# Boyer self-energy of a perfectly conducting spherical shell

A perfectly conducting spherical shell of radius $R$ shifts the frequencies of the electromagnetic modes inside and outside it, and with them the zero-point energy. This page derives the energy shift $E=C\hbar c/R$, with $C$ = +0.0462, and the outward stress $E/(4\pi R^3)$ that follows from it. We list the modes, convert their sum into an integral over imaginary wavenumber, and split that integral with the uniform Debye expansion. The leading part sums in closed form to $3\hbar c/(64R)$, and the rest is a convergent series. The last section applies the result to Casimir's model of the electron.

## 1. Premises and conventions

1. **Geometry.** The shell has radius $R$ and zero thickness, and there is vacuum on both sides. A concentric wall of radius $L>R$ encloses the system and makes the spectrum discrete.
2. **Boundary condition.** Shell and wall are perfect conductors at all frequencies: the tangential electric field vanishes on them.
3. **State.** The field obeys the free Maxwell equations and is in its ground state. A mode of wavenumber $k$ contributes the energy $\hbar ck/2$.
4. **Reference.** The energy is measured from that of the same enclosure without the shell.
5. **Cutoff.** Each mode is weighted with $\mathrm e^{-\varepsilon k}$, where $\varepsilon>0$ is a length. We first let $L\to\infty$ at fixed angular momentum $l$, then sum over $l$, and finally let $\varepsilon\to0$.
6. **Stress.** The stress $p$ is the net radial force per unit area, counted positive outward. It is defined by the virtual work $4\pi R^2p\,dR=-dE$, with $E$ the energy after these limits.

We use SI units. A prime denotes the derivative of a function with respect to its argument, and throughout

$$\nu=l+\tfrac12,\qquad \delta=\varepsilon/R .$$

The next section shows that the modes carry $l\ge1$ and are $(2l+1)$-fold degenerate. Premises 3 to 5 therefore define the energy as

$$E=\lim_{\varepsilon\to0}E_\varepsilon,\qquad E_\varepsilon=\frac{\hbar c}{2}\sum_{l=1}^{\infty}(2l+1)\lim_{L\to\infty}S_l, \tag{1}$$

$$S_l=\sum_{\text{with shell}}k\,\mathrm e^{-\varepsilon k}-\sum_{\text{without shell}}k\,\mathrm e^{-\varepsilon k}. \tag{2}$$

The sums in (2) run over the positive wavenumbers of both polarisations at the given $l$.

## 2. The modes

### Radial equation and boundary conditions

In a spherically symmetric region the solutions of Maxwell's equations with $k\ne0$ separate into two families, built on the vector spherical harmonics $\mathbf X_{lm}\propto\mathbf r\times\nabla Y_{lm}$. These are tangential to the spheres $r=\text{const}$. They vanish for $l=0$ because $Y_{00}$ is constant, so $l$ starts at 1. The two families are

$$\text{TE:}\quad \mathbf E\propto\frac{u(r)}{r}\,\mathbf X_{lm},\qquad\qquad \text{TM:}\quad \mathbf B\propto\frac{u(r)}{r}\,\mathbf X_{lm}.$$

For both, the vector Helmholtz equation reduces to

$$-u''+\frac{l(l+1)}{r^2}\,u=k^2u. \tag{3}$$

The index $m$ does not appear in (3), which gives the degeneracy $2l+1$.

For a TE mode the whole electric field is tangential, so the boundary condition requires $u=0$ on a conductor. For a TM mode $\mathbf E\propto\nabla\times\mathbf B$, whose tangential part is proportional to $(u'/r)\,\hat{\mathbf r}\times\mathbf X_{lm}$, so the boundary condition requires $u'=0$. In a region that contains the origin, $u$ must also be regular there.

Each case is a Sturm–Liouville problem with real, simple eigenvalues $k^2$. Multiplying (3) by $u$ and integrating by parts gives

$$k^2\int u^2\,dr=\int\Big[u'^2+\frac{l(l+1)}{r^2}u^2\Big]dr>0,$$

so the wavenumbers are real and nonzero. Static fields have $k=0$ and add nothing to (2).

### Solutions

Put $k=\mathrm i\kappa$. Equation (3) is then solved by $s_l(\kappa r)$ and $e_l(\kappa r)$, where

$$e_l(x)=\sqrt{\frac{2x}{\pi}}\,K_\nu(x)=\mathrm e^{-x}\sum_{j=0}^{l}\frac{(l+j)!}{j!\,(l-j)!\,(2x)^j}, \tag{4}$$

$$s_l(x)=\sqrt{\frac{\pi x}{2}}\,I_\nu(x)=\tfrac12\big[e_l(-x)-(-1)^le_l(x)\big]. \tag{5}$$

Here $I_\nu$ and $K_\nu$ are the modified Bessel functions, and the elementary forms on the right define $s_l$ and $e_l$ for complex $x$. We drop the index $l$ where it is fixed. Both functions obey

$$f''=Vf,\qquad V(x)=1+\frac{l(l+1)}{x^2}. \tag{6}$$

Their limiting forms are

$$s\simeq\frac{x^{l+1}}{(2l+1)!!},\quad e\simeq\frac{(2l-1)!!}{x^{l}}\quad(x\to0),\qquad s\simeq\frac{\mathrm e^{x}}{2},\quad e\simeq\mathrm e^{-x}\quad(x\to+\infty). \tag{7}$$

Thus $s$ is the solution regular at the origin. For $x>0$ the power series of $I_\nu$ has positive terms, so $s>0$ and $s'>0$, while (4) gives $e>0$ and $e'<0$. Equation (6) has no first-derivative term, so the Wronskian is constant, and its value follows from (7) at large $x$:

$$s'e-se'=1. \tag{8}$$

### Mode conditions

Write $x=\kappa R$ and $y=\kappa L$. Inside the shell, and in the enclosure without the shell, $u=s(\kappa r)$. Between shell and wall, the solution that vanishes at $r=R$ is $s(\kappa r)e(x)-e(\kappa r)s(x)$, and the one whose derivative vanishes there is $s(\kappa r)e'(x)-e(\kappa r)s'(x)$. Imposing the remaining boundary condition shows that the modes are the nonzero roots of the following functions.

| Region | TE | TM |
|---|---|---|
| Interior, $r<R$ | $s(x)$ | $s'(x)$ |
| Exterior, $R<r<L$ | $s(y)e(x)-e(y)s(x)$ | $s'(y)e'(x)-e'(y)s'(x)$ |
| Reference, $r<L$ | $s(y)$ | $s'(y)$ |

## 3. One function for the whole spectrum

Multiply the four interior and exterior functions, divide by the two reference functions, and include a constant factor $-4$:

$$G_l=-4\,s(x)s'(x)\,\frac{[s(y)e(x)-e(y)s(x)]\,[s'(y)e'(x)-e'(y)s'(x)]}{s(y)\,s'(y)}. \tag{9}$$

As a function of $k$, $G_l$ is meromorphic. Its zeros are the modes with the shell and its poles are the modes without it, so zeros and poles carry the signs required in (2).

Taking the first term out of each bracket gives

$$G_l=-4\,s\,s'e\,e'\,(1-\rho_{\rm TE})(1-\rho_{\rm TM}),\qquad \rho_{\rm TE}=\frac{e(y)\,s(x)}{s(y)\,e(x)},\quad \rho_{\rm TM}=\frac{e'(y)\,s'(x)}{s'(y)\,e'(x)},$$

where the prefactor is evaluated at $x$. To simplify it, define

$$P_l(x)=s_l(x)\,e_l(x),\qquad \lambda_l(x)=P_l'(x)=s'e+se'.$$

By (8), $\lambda_l^2=(s'e-se')^2+4ss'ee'=1+4ss'ee'$. Hence

$$G_l=(1-\lambda_l^2)(1-\rho_{\rm TE})(1-\rho_{\rm TM}). \tag{10}$$

The signs of $s,s',e,e'$ show that $0<1-\lambda_l^2\le1$ for $x>0$. The contour integration in the next section uses three further properties of $G_l$.

**It is even in $\kappa$.** Equation (5) gives $s(-x)=(-1)^{l+1}s(x)$ and $s(x)=\tfrac12[e(-x)-(-1)^le(x)]$. Under $\kappa\to-\kappa$ each square bracket in (9) therefore changes sign, and so do the products $s(x)s'(x)$ and $s(y)s'(y)$. The four signs cancel.

**It is finite and nonzero at the origin.** By (7), $P_l\simeq x/(2l+1)$ at small $x$, and both ratios $\rho$ tend to $(R/L)^{2l+1}$. Therefore

$$G_l(0)=\Big[1-\frac1{(2l+1)^2}\Big]\Big[1-\Big(\frac RL\Big)^{2l+1}\Big]^2,$$

which is positive for $l\ge1$.

**Its logarithm decays as $\kappa^{-6}$.** From (5),

$$P_l=\tfrac12e(x)e(-x)-\tfrac12(-1)^le(x)^2 .$$

The first term is an even polynomial in $1/x$, and the second falls exponentially in the sector $|\arg\kappa|\le\pi/4$. In that sector $\lambda_l=O(x^{-3})$, and both ratios $\rho$ fall as $\mathrm e^{-2\kappa(L-R)}$. It follows that $\ln G_l=O(\kappa^{-6})$ and $d\ln G_l/d\kappa=O(\kappa^{-7})$.

## 4. From the mode sum to an integral

By the argument principle, the sum of an analytic function over the zeros of $G_l$ minus its sum over the poles is a contour integral:

$$S_l=\frac1{2\pi\mathrm i}\oint k\,\mathrm e^{-\varepsilon k}\,\frac{d\ln G_l}{dk}\,dk. \tag{11}$$

The contour runs counterclockwise around the right half of the $k$ plane, down the imaginary axis and back along a large semicircle. It can pass through $k=0$ because $G_l(0)$ is finite and nonzero.

The semicircle contributes nothing as its radius grows. On the parts within $\pi/4$ of the imaginary axis, $|\mathrm e^{-\varepsilon k}|\le1$ and the integrand is $O(|k|^{-6})$ by Section 3. For the remaining part, note that the numerator and denominator of (9) are sums of exponentials with coefficients rational in $k$. Radii can thus be chosen between the zeros and poles such that $d\ln G_l/dk$ is bounded by a power of $|k|$, and the factor $\mathrm e^{-\varepsilon k}$ suppresses any such power.

On the upper half of the imaginary axis, $k=\mathrm i\kappa$ with $\kappa$ running from $\infty$ to 0. On the lower half, $k=-\mathrm i\kappa$ with $\kappa$ running from 0 to $\infty$. Since $G_l$ is even, it takes the same values on both halves, and

$$S_l=-\frac1{2\pi}\int_0^\infty\kappa\,\big(\mathrm e^{-\mathrm i\varepsilon\kappa}+\mathrm e^{\mathrm i\varepsilon\kappa}\big)\frac{d\ln G_l}{d\kappa}\,d\kappa=-\frac1\pi\int_0^\infty\kappa\cos(\varepsilon\kappa)\,\frac{d\ln G_l}{d\kappa}\,d\kappa. \tag{12}$$

### Removing the wall

By (10), $\ln G_l$ is a sum of three terms, and $L$ enters through the two that contain a ratio $\rho$. After an integration by parts, whose boundary terms vanish, each of these two contributes to $S_l$ the amount

$$\frac1\pi\int_0^\infty(\cos\varepsilon\kappa-\varepsilon\kappa\sin\varepsilon\kappa)\,\ln(1-\rho)\,d\kappa .$$

Equations (6) and (8) give $(s/e)'=1/e^2$ and $(-s'/e')'=V/e'^2$. The positive functions $s/e$ and $-s'/e'$ therefore increase, and by (7) they grow without bound. Each $\rho$ is the value of one of them at $x$ divided by its value at $y>x$. It lies between 0 and 1 and decreases monotonically to zero as $L\to\infty$.

The function $(1+\varepsilon\kappa)\,|\ln(1-\rho)|$, taken at any one value of $L$, is integrable and bounds the integrand for all larger $L$. By the dominated convergence theorem both contributions vanish in the limit.

We insert the remaining term into (1), use $2l+1=2\nu$, and change the variable to $x=\kappa R$:

$$E_\varepsilon=\frac{\hbar c}{R}\sum_{l=1}^\infty W_l(\delta),\qquad W_l(\delta)=-\frac\nu\pi\int_0^\infty x\cos(\delta x)\,\frac{d}{dx}\ln\big(1-\lambda_l^2\big)\,dx. \tag{13}$$

This formula contains the interior and exterior modes of both polarisations. A single term has a finite value at $\delta=0$, which an integration by parts brings to the form

$$W_l(0)=\frac\nu\pi\int_0^\infty\ln\big(1-\lambda_l^2\big)\,dx<0. \tag{14}$$

To sum over $l$ we need the behaviour of the integrand at large $\nu$, uniformly in $x$.

## 5. The uniform Debye expansion

Set

$$x=\nu z,\qquad t=(1+z^2)^{-1/2}.$$

Debye's expansions for large order are

$$I_\nu(\nu z)\sim\sqrt{\frac{t}{2\pi\nu}}\;\mathrm e^{\nu\eta}\sum_{n\ge0}\frac{U_n(t)}{\nu^n},\qquad K_\nu(\nu z)\sim\sqrt{\frac{\pi t}{2\nu}}\;\mathrm e^{-\nu\eta}\sum_{n\ge0}(-1)^n\frac{U_n(t)}{\nu^n}.$$

Here $\eta=1/t+\ln[zt/(1+t)]$, $U_0=1$, and $U_n$ is a polynomial whose lowest power is $t^n$. Stopping after $n$ terms leaves a relative error $O(t^n/\nu^n)$, uniformly in a sector around the positive $z$ axis. By Cauchy's estimate for derivatives, applying $z\,d/dz$ to the error does not change this order.

In the product $P_l=xI_\nu K_\nu$ the exponentials cancel. So do the odd powers of $1/\nu$, because the two series interchange under $\nu\to-\nu$. Thus

$$P_l=\frac{zt}{2}\Big[1+\frac{A(t)}{\nu^2}+O\Big(\frac{t^4}{\nu^4}\Big)\Big]. \tag{15}$$

The coefficient $A$ follows from the differential equation. By (6), $P''=2(VP+s'e')$. Multiplying by $2P$ and using $4ss'ee'=P'^2-1$ gives

$$2PP''-P'^2+1=4VP^2. \tag{16}$$

Since $l(l+1)=\nu^2-\tfrac14$, we have $V=1/(zt)^2-1/(4\nu^2z^2)$. With a dot for $d/dz$, equation (16) becomes

$$\frac{4P^2}{(zt)^2}=1+\frac1{\nu^2}\Big(2P\ddot P-\dot P^2+\frac{P^2}{z^2}\Big).$$

To order $\nu^{-2}$ the left side is $(1+A/\nu^2)^2$. On the right it suffices to insert the lowest order, $P=zt/2$, $\dot P=t^3/2$ and $\ddot P=-3zt^5/2$. With $z^2t^2=1-t^2$ this gives

$$A=\tfrac12\Big[-\tfrac32\,(t^4-t^6)-\tfrac14t^6+\tfrac14t^2\Big]=\tfrac18\,(t^2-6t^4+5t^6).$$

Next we differentiate (15), using $\lambda_l=\dot P/\nu$ and the rule $d(zt^n)/dz=(1-n)\,t^n+n\,t^{n+2}$:

$$\lambda_l=\frac{t^3}{2\nu}\Big[1+\frac{B(t)}{\nu^2}+O(\nu^{-4})\Big],\qquad B=\tfrac18\,(-2+27t^2-60t^4+35t^6). \tag{17}$$

Finally we expand $\ln(1-\lambda^2)=-\lambda^2-\lambda^4/2-\dots$ and split off the first term. This defines a remainder $h_l$:

$$\ln\big(1-\lambda_l^2\big)=-\frac{t^6}{4\nu^2}+h_l(x). \tag{18}$$

The coefficient of $\nu^{-4}$ is $-t^6B/2-t^{12}/32$, so that

$$h_l=\frac{t^6}{\nu^4}\Big(\frac{1}{8}-\frac{27}{16}t^2+\frac{15}{4}t^4-\frac{71}{32}t^6\Big)+O\Big(\frac{t^6}{\nu^6}\Big). \tag{19}$$

The integrals of the even powers of $t$ follow from the substitution $z=\tan\theta$:

$$\int_0^\infty t^{2n}\,dz=\int_0^{\pi/2}\cos^{2n-2}\theta\,d\theta=\frac\pi2\,\frac{(2n-3)!!}{(2n-2)!!}. \tag{20}$$

For $n$ from 3 to 6 they equal $3\pi/16$, $5\pi/32$, $35\pi/2^8$ and $63\pi/2^9$.

Inserting the first term of (18) into (14), with $dx=\nu\,dz$, we find

$$\lim_{l\to\infty}W_l(0)=-\frac1{4\pi}\cdot\frac{3\pi}{16}=-\frac3{64}.$$

The series $\sum_lW_l(0)$ therefore diverges, and the limit $\delta\to0$ cannot be taken term by term in (13). We sum the first term of (18) at finite $\delta$ and treat the remainder separately.

## 6. The leading term

Insert $-t^6/(4\nu^2)$ for the logarithm in (13). Since $d(t^6)/dz=-6z\,t^8$, the result depends on $l$ and $\delta$ through the single combination $a=\nu\delta$:

$$\phi(a)=-\frac3{2\pi}\int_0^\infty\frac{z^2\cos az}{(1+z^2)^4}\,dz. \tag{21}$$

To evaluate it, start from the Fourier integral

$$\int_0^\infty\frac{\cos az}{b+z^2}\,dz=\frac{\pi}{2\sqrt b}\,\mathrm e^{-a\sqrt b}\qquad(a\ge0,\ b>0).$$

Differentiating two and three times with respect to $b$ and setting $b=1$ gives

$$\int_0^\infty\frac{\cos az}{(1+z^2)^3}\,dz=\frac{\pi}{16}\,(3+3a+a^2)\,\mathrm e^{-a},$$

$$\int_0^\infty\frac{\cos az}{(1+z^2)^4}\,dz=\frac{\pi}{96}\,(15+15a+6a^2+a^3)\,\mathrm e^{-a}.$$

The integral in (21) is the first of these minus the second, because $z^2=(1+z^2)-1$. Hence

$$\phi(a)=-\frac1{64}\,(3+3a-a^3)\,\mathrm e^{-a}. \tag{22}$$

At $a=0$ this reproduces the value $-3/64$. The function changes sign at $a$ = 2.10 and is positive beyond. For small $\delta>0$, the terms at small $l$ are therefore negative, and positive terms set in at $l$ of order $1/\delta$. The negative and positive parts of $\phi$ have equal areas, since $\int_0^\infty\phi\,da$ is proportional to $3+3-3!=0$.

The sum over $l$ can be done in closed form. We add an $l=0$ term as an algebraic device and subtract it afterwards. The geometric series

$$w(\delta)=\sum_{l=0}^\infty\mathrm e^{-\nu\delta}=\frac1{2\sinh(\delta/2)}$$

generates the sums we need, because $\sum_l(\nu\delta)^n\mathrm e^{-\nu\delta}=(-\delta)^n\,d^nw/d\delta^n$. Thus

$$\sum_{l=0}^\infty\phi(\nu\delta)=-\frac1{64}\big(3w-3\delta\,w'+\delta^3w'''\big). \tag{23}$$

The function $w$ is odd and has a simple pole at the origin, so its Laurent series contains the powers $\delta^{-1},\delta,\delta^3,\delta^5,\dots$ The combination in parentheses multiplies a power $\delta^n$ by

$$3-3n+n(n-1)(n-2)=(n+1)(n-1)(n-3).$$

This factor vanishes for the first three powers, including the pole. The sum (23) is therefore $O(\delta^5)$. Subtracting the $l=0$ term, which has $\nu=\tfrac12$, leaves

$$\sum_{l=1}^\infty\phi(\nu\delta)=-\phi(\delta/2)+O(\delta^5)\;\longrightarrow\;+\frac3{64}\qquad(\delta\to0). \tag{24}$$

The leading contribution to the energy is

$$E^{(0)}=\frac{3\hbar c}{64R}. \tag{25}$$

No term that diverges with the cutoff is left to subtract. Equation (24) also locates the origin of the positive sign: the sum that starts at $l=0$ tends to zero, and the electromagnetic spectrum lacks its negative $l=0$ term.

The sum of $\phi(\nu\delta)$ over the physical modes, $l\ge1$, rises to the plateau $3/64$ = 0.0469 as the cutoff $\delta$ decreases, while the sum (23) that includes $l=0$ tends to zero. The third curve is their difference, the term $\phi(\delta/2)$ that the spectrum lacks. At small $\delta$ it is negative and mirrors the physical sum, as (24) states.

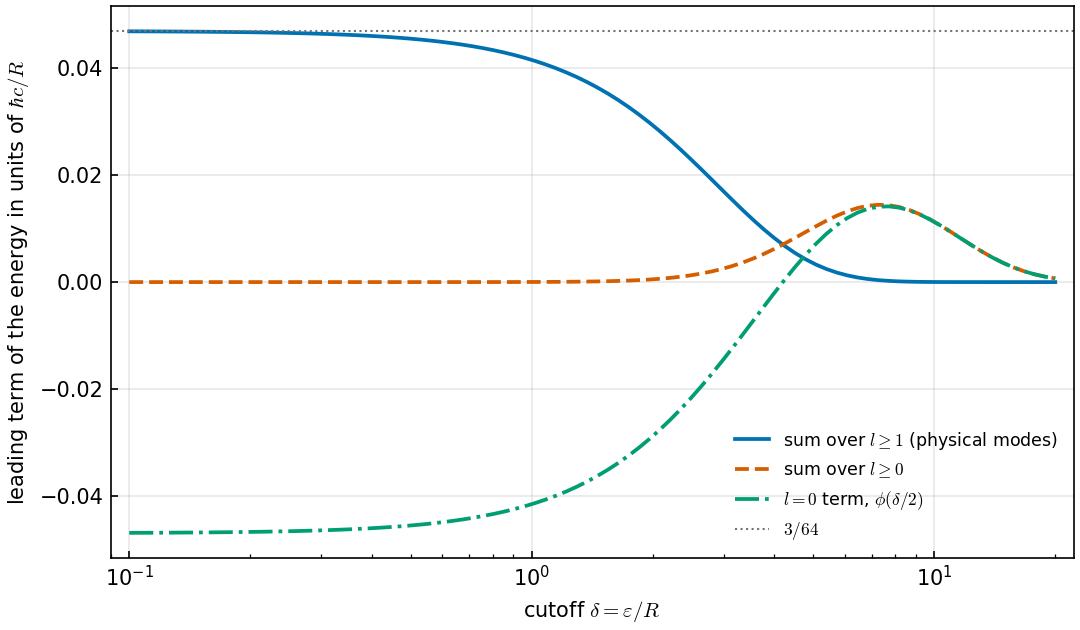

## 7. The remainder

The remainder in (18) contributes to $W_l(\delta)$ the amount

$$-\frac\nu\pi\int_0^\infty x\cos(\delta x)\,h_l'(x)\,dx .$$

By (19) and the uniformity of the expansion, there is a constant $M$ such that $|x\,h_l'|\le M\,t^6/\nu^4$ for all large $l$. Each individual $h_l$ is smooth and has $x\,h_l'=O(x^{-6})$ at large $x$, so $M$ can be enlarged to cover all $l\ge1$.

With (20), the contribution is then bounded in magnitude by $3M/(16\nu^2)$, whatever the value of $\delta$. This bound is summable over $l$. The dominated convergence theorem allows us to set $\delta=0$ inside both the sum and the integral, and an integration by parts gives

$$D_l=\frac\nu\pi\int_0^\infty\Big[\ln\big(1-\lambda_l^2\big)+\frac{\nu^4}{4(\nu^2+x^2)^3}\Big]dx=W_l(0)+\frac3{64}. \tag{26}$$

Together with (24), this proves that the limit in (1) exists and equals

$$E=C\,\frac{\hbar c}{R},\qquad C=\frac3{64}+\sum_{l=1}^\infty D_l. \tag{27}$$

The mode sum is linear in the cutoff function. Any finite combination of exponentials $\mathrm e^{-\varepsilon_jk}$ whose weights add up to 1 therefore gives the same $E$ when all $\varepsilon_j\to0$.

### Large angular momenta

Inserting (19) into (26) and using (20), we obtain

$$D_l=\frac1{\nu^2}\Big(\frac{1}{8}\cdot\frac3{16}-\frac{27}{16}\cdot\frac5{32}+\frac{15}{4}\cdot\frac{35}{2^8}-\frac{71}{32}\cdot\frac{63}{2^9}\Big)+O(\nu^{-4})=-\frac{9}{2^{14}\,\nu^2}+O(\nu^{-4}). \tag{28}$$

We evaluate the first $N$ terms of the series from (26) and replace the others by the first term of (28). Since $\sum_{l\ge0}\nu^{-2}=\pi^2/2$, this gives the estimates

$$C_N=\frac3{64}+\sum_{l=1}^{N}D_l-\frac9{2^{14}}\Big(\frac{\pi^2}2-\sum_{l=0}^{N}\frac1{\nu^2}\Big). \tag{29}$$

The omitted terms are $O(\nu^{-4})$ and begin at $l=N+1$, so $C-C_N=O(N^{-3})$. The estimate with $N=0$ needs no quadrature: it is $3/64-9\,(\pi^2/2-4)/2^{14}$, which equals 0.046361.

### Small angular momenta

By (8), $(\lambda_l+1)/2=s'e$. The recurrence $I_\nu'=I_{\nu+1}+\nu I_\nu/x$ turns this into a form without derivatives:

$$\lambda_l(x)=K_\nu(x)\big[(2\nu+1)\,I_\nu(x)+2x\,I_{\nu+1}(x)\big]-1. \tag{30}$$

Numerical quadrature of (26) with (30) gives the table below. Its third column is $D_l$ divided by the asymptotic value $-9/(2^{14}\nu^2)$, a ratio that tends to 1 by (28).

| $l$ | $D_l$ | Ratio to asymptotic value | $C_N$ with $N=l$ |
|---|---|---|---|
| 1 | -0.0003958 | 1.621 | 0.046210 |
| 2 | -0.0001102 | 1.254 | 0.046188 |
| 3 | -0.0000509 | 1.136 | 0.046181 |
| 4 | -0.0000294 | 1.084 | 0.046179 |
| 5 | -0.0000192 | 1.057 | 0.046178 |
| 6 | -0.0000135 | 1.041 | 0.046178 |

The estimates $C_4$ and $C_6$ differ by 1.6 × 10⁻⁶. We use $C_6$ as the value of $C$ from here on.

## 8. Energy and stress

The self-energy of the shell is

> $E=C\,\hbar c/R$, with $C$ = +0.0462.

The remainder lowers the leading coefficient, $3/64$ = 0.046875, by 1.5 percent.

The energy is positive and falls as the radius grows. Premise 6 converts this dependence into a stress, which is uniform over the shell by spherical symmetry:

$$p=-\frac1{4\pi R^2}\,\frac{dE}{dR}=\frac{E}{4\pi R^3}=\frac{C\,\hbar c}{4\pi R^4}. \tag{31}$$

Since $C>0$, the stress points outward. Equations (27) and (31) hold under the premises of Section 1: a shell of zero thickness, perfectly conducting at all frequencies, with vacuum on both sides and the field in its ground state.

## 9. Numerical illustration: Casimir's electron model

The model represents the electron as the shell of Section 1, carrying a charge $q$ spread uniformly over its surface. Its energy is taken to be the sum of the electrostatic energy and the zero-point energy $E$. The model's hypothesis is that the zero-point stress balances the electrostatic repulsion, and that this balance fixes the fine-structure constant

$$\alpha=\frac{q^2}{4\pi\epsilon_0\hbar c},$$

where $\epsilon_0$ is the vacuum permittivity. We compare the value required for balance with $\alpha$ = 1/137.

Maxwell's equations are linear, so the static field of the charge leaves the mode frequencies, and hence $E$, unchanged. By Gauss's law the static field is zero inside the shell and $q/(4\pi\epsilon_0r^2)$ outside. Its energy is

$$E_{\rm el}=\int_R^\infty\frac{\epsilon_0}{2}\Big(\frac{q}{4\pi\epsilon_0r^2}\Big)^2\,4\pi r^2\,dr=\frac{q^2}{8\pi\epsilon_0R}=\frac\alpha2\,\frac{\hbar c}{R}.$$

This also scales as $1/R$, so virtual work at fixed charge gives the outward stress $E_{\rm el}/(4\pi R^3)$. The totals are

$$E_{\rm tot}=\Big(C+\frac\alpha2\Big)\frac{\hbar c}{R},\qquad p_{\rm tot}=\Big(C+\frac\alpha2\Big)\frac{\hbar c}{4\pi R^4}. \tag{32}$$

The radius drops out of the balance condition $p_{\rm tot}=0$, which reads

$$C=-\frac{\alpha}{2}. \tag{33}$$

For an assumed model radius $R$ = 10⁻¹⁴ m, the two contributions take the following values.

| Contribution | Coefficient of $\hbar c/R$ | Energy (eV) | Outward stress (Pa) |
|---|---|---|---|
| Zero-point | 0.0462 | 9.11 × 10⁵ | 1.16 × 10²⁸ |
| Electrostatic | 0.00365 | 7.20 × 10⁴ | 9.18 × 10²⁶ |
| Total | 0.0498 | 9.83 × 10⁵ | 1.25 × 10²⁸ |

With $\alpha$ = 1/137 = 0.00730, balance would need an attractive zero-point energy with $C$ = −0.00365. The derived coefficient instead turns (33) into $\alpha$ = −0.0924, a negative value that no real charge can produce, since $\alpha$ is proportional to $q^2$. The zero-point stress has the same direction as the electrostatic stress and exceeds it by the factor $C/(\alpha/2)$ = 12.7 at every radius. The charged shell of this model therefore has no equilibrium radius.